# Solution key: threshold shift beside a metal-gate boundary

**Question.** Two metal gates meet at the plane $x=0$ above a planar transistor. Before the anneal the gate at $x<0$ contains aluminium at the uniform concentration $C_0$, and the gate at $x>0$ contains none. The channel occupies $a\le x\le a+w$ with $a\ge 0$, where $x$ runs along the channel width. Find the mean threshold shift after an anneal of duration $t$ by two methods, and evaluate it for a 100 nm wide device annealed at 450 °C. (20 points)

## 1. Model and conventions (2 points)

- Aluminium moves along $x$ with one constant diffusivity $D$ on both sides of the boundary. The boundary plane neither blocks nor stores it.
- Both gates are treated as unbounded along $x$, and no aluminium leaves through their top or bottom faces.
- The local threshold shift is proportional to the local concentration: $\delta V_T(x)=\Delta V\,C(x,t)/C_0$. Here $\Delta V$ is the signed shift at the full concentration $C_0$, measured from the aluminium-free gate.

The required quantity is the mean over the width,

$$\overline{\delta V_T}=\frac{\Delta V}{C_0 w}\int_a^{a+w}C(x,t)\,dx .$$

This mean is also the shift of the extrapolated device threshold if all strips of the channel conduct in parallel, each with a current linear in $V_G-V_T(x)$ and with the same coefficient. The sum of the strip currents is then linear in $V_G-\overline{V_T}$.

The notation is

$$s=\sqrt{Dt},\qquad \operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_z^\infty e^{-u^2}du,\qquad \operatorname{ierfc}z=\int_z^\infty\operatorname{erfc}u\,du .$$

Integration by parts gives the closed form

$$\operatorname{ierfc}z=\Big[u\operatorname{erfc}u\Big]_z^\infty+\frac{2}{\sqrt\pi}\int_z^\infty u\,e^{-u^2}du=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z .$$

**Result to be derived:**

$$\boxed{\;\overline{\delta V_T}=\Delta V\,\frac{s}{w}\left[\operatorname{ierfc}\frac{a}{2s}-\operatorname{ierfc}\frac{a+w}{2s}\right]\;}$$

## 2. First derivation: random displacements of atoms (6 points)

**Step 1: one atom.** Let the displacement $\xi$ of an atom along $x$ during the anneal be normally distributed, with mean zero and variance $2Dt=2s^2$. Its probability density is

$$G(\xi)=\frac{1}{2s\sqrt\pi}\,e^{-\xi^2/(4s^2)} .$$

**Step 2: all atoms.** The atoms found at $x$ started at points $x'<0$. Adding their contributions gives the expected concentration

$$C(x,t)=C_0\int_{-\infty}^{0}G(x-x')\,dx' .$$

Substitute $u=(x-x')/(2s)$, so that $dx'=-2s\,du$. The limits $x'=-\infty$ and $x'=0$ become $u=\infty$ and $u=x/(2s)$:

$$C(x,t)=\frac{C_0}{\sqrt\pi}\int_{x/(2s)}^\infty e^{-u^2}du=\frac{C_0}{2}\operatorname{erfc}\frac{x}{2s}.$$

**Step 3: the channel.** Insert this profile into the mean and substitute $u=x/(2s)$, $dx=2s\,du$:

$$\overline{\delta V_T}=\frac{\Delta V}{2w}\int_a^{a+w}\operatorname{erfc}\frac{x}{2s}\,dx
=\Delta V\,\frac{s}{w}\int_{a/(2s)}^{(a+w)/(2s)}\operatorname{erfc}u\,du .$$

The last integral is the difference of two integrals that extend to infinity, which are $\operatorname{ierfc}[a/(2s)]$ and $\operatorname{ierfc}[(a+w)/(2s)]$. This is the boxed result.

## 3. Second derivation: balance of the transferred amount (7 points)

This route works with the amount of aluminium beyond a plane. It needs neither the displacement density nor the concentration profile.

**Step 1: equation for the amount.** Let

$$N(x,t)=\int_x^\infty C(x',t)\,dx'$$

be the amount to the right of $x$, per unit cross-section of the gate film. Then $C=-\partial N/\partial x$. Fick's first law gives the flux in the $+x$ direction,

$$J=-D\frac{\partial C}{\partial x}=D\frac{\partial^2N}{\partial x^2}.$$

With no flux at $x\to+\infty$, conservation requires $\partial N/\partial t=J(x,t)$. Therefore

$$\frac{\partial N}{\partial t}=D\frac{\partial^2 N}{\partial x^2},\qquad
N(x,0)=\begin{cases}-C_0x,&x<0\\ 0,&x\ge0.\end{cases}$$

**Step 2: scaling.** For any $\lambda>0$, the function $\lambda^{-1}N(\lambda x,\lambda^2t)$ satisfies the same equation and the same initial condition. The solution is unique among functions that grow at most linearly in $|x|$, so this function equals $N(x,t)$. Choosing $\lambda$ proportional to $1/s$ shows that $N/s$ depends on $x/s$ alone:

$$N=C_0\,s\,f(z),\qquad z=\frac{x}{2s}.$$

**Step 3: ordinary differential equation.** From $\partial s/\partial t=D/(2s)$ and $\partial z/\partial t=-zD/(2s^2)$,

$$\frac{\partial N}{\partial t}=\frac{C_0D}{2s}\,(f-zf'),\qquad D\frac{\partial^2N}{\partial x^2}=\frac{C_0D}{4s}\,f'' .$$

Equating the two gives

$$f''+2zf'-2f=0 .$$

**Step 4: solution.** Differentiating once cancels the terms in $f'$ and leaves $f'''+2zf''=0$, so $f''=Ae^{-z^2}$. One integration gives

$$f'=B-\frac{A\sqrt\pi}{2}\operatorname{erfc}z .$$

The equation of Step 3, read as $f=\tfrac12f''+zf'$, then supplies

$$f=\frac A2e^{-z^2}+Bz-\frac{A\sqrt\pi}{2}\,z\operatorname{erfc}z .$$

**Step 5: constants.** Let $t\to0^+$ at fixed $x$.

- For $x>0$, $z\to+\infty$ and $N\to0$. This requires $f/z\to0$, hence $B=0$.
- For $x<0$, $z\to-\infty$ and $N\to-C_0x=-2C_0sz$. This requires $f/z\to-2$. Since $\operatorname{erfc}z\to2$, the left side tends to $-A\sqrt\pi$, hence $A=2/\sqrt\pi$.

Thus $f(z)=e^{-z^2}/\sqrt\pi-z\operatorname{erfc}z=\operatorname{ierfc}z$, and

$$N(x,t)=C_0\,s\operatorname{ierfc}\frac{x}{2s}.$$

**Step 6: the channel.** The amount above the channel is $N(a,t)-N(a+w,t)$. Its mean concentration is this difference divided by $w$, so

$$\overline{\delta V_T}=\frac{\Delta V}{C_0w}\,[N(a,t)-N(a+w,t)],$$

which is the boxed result.

**Limit check.** For small $z$, $\operatorname{ierfc}z=1/\sqrt\pi-z+O(z^2)$. As $s\to\infty$ at fixed $a$ and $w$, the bracket in the result tends to $w/(2s)$, and the mean shift tends to $\Delta V/2$. This is the shift for aluminium shared equally between the two sides.

## 4. Evaluation for the planar device (3 points)

The channel has $w=$ 100 nm and begins $a=$ 20 nm from the boundary. The anneal lasts 1800 s at the constant temperature 450 °C. With 0 °C at 273.15 K, this is 723.15 K. The model diffusivity is $D=D_0e^{-E_a/(k_BT)}$ with an assumed prefactor $D_0=$ 10⁻⁴ cm²/s and an assumed activation energy $E_a=$ 1.5 eV. The full shift $\Delta V$ is assumed to be negative, with magnitude 300 mV. The voltages below are therefore those of the model.

| Quantity | Value |
|---|---|
| $D$ | 3.52 × 10⁻¹⁵ cm²/s |
| $s=\sqrt{Dt}$ | 25.2 nm |
| $a/(2s)$ | 0.397 |
| $(a+w)/(2s)$ | 2.38 |
| $\operatorname{ierfc}[a/(2s)]$ | 0.254 |
| $\operatorname{ierfc}[(a+w)/(2s)]$ | 1.36 × 10⁻⁴ |
| Local shift at $x=a$ | −86.1 mV |
| Local shift at $x=a+w$ | −0.112 mV |
| **Mean shift** | **−19.1 mV** |

**Spacing for a given tolerance.** Let the magnitude of the mean shift be limited to 5 mV. Differentiating the result gives

$$\frac{\partial}{\partial a}\,\frac{\overline{\delta V_T}}{\Delta V}=-\frac{1}{2w}\left[\operatorname{erfc}\frac{a}{2s}-\operatorname{erfc}\frac{a+w}{2s}\right]<0,$$

because $\operatorname{erfc}$ decreases. The magnitude of the shift thus falls steadily with $a$, and the limit is met from one spacing onward. Solving the boxed equation for that spacing gives $a=$ 45.8 nm. The stated layout is closer to the boundary than this and exceeds the limit.

The magnitude of the mean shift falls steadily with the spacing and meets the limit of 5 mV at $a=$ 45.8 nm, while the point for the stated layout lies above the limit. The curve shows the boxed result against $a$, with the width $w=$ 100 nm and the anneal of 1800 s at 450 °C held fixed.

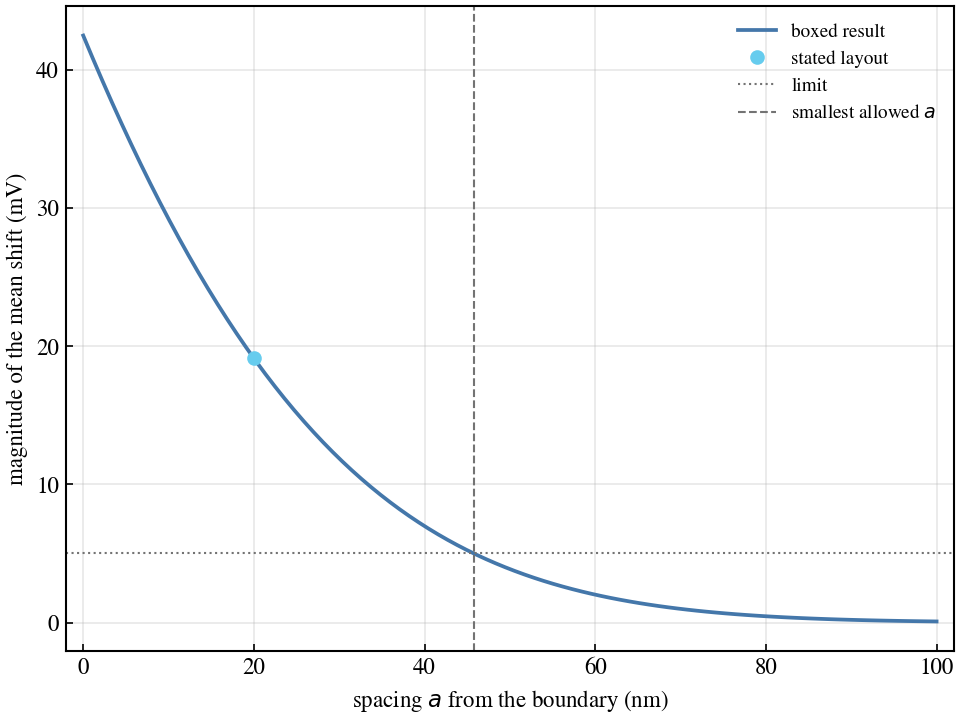

## 5. What each route assumes (2 points)

**Both routes** assume the sharp initial step, one constant diffusivity, unbounded gates without loss of aluminium, and a local threshold shift proportional to concentration.

**The first route** assumes a statistical law for the atoms: normally distributed displacements with variance $2Dt$, the same for every starting point. Contributions from different starting points add, and $C$ is the expected concentration. No differential equation is solved.

**The second route** assumes a continuum law: a flux proportional to the local concentration gradient, conservation of aluminium, and no flux at $x\to+\infty$. It also uses uniqueness of the solution among functions of at most linear growth, which justifies the scaling form. No distribution of atomic displacements is assumed.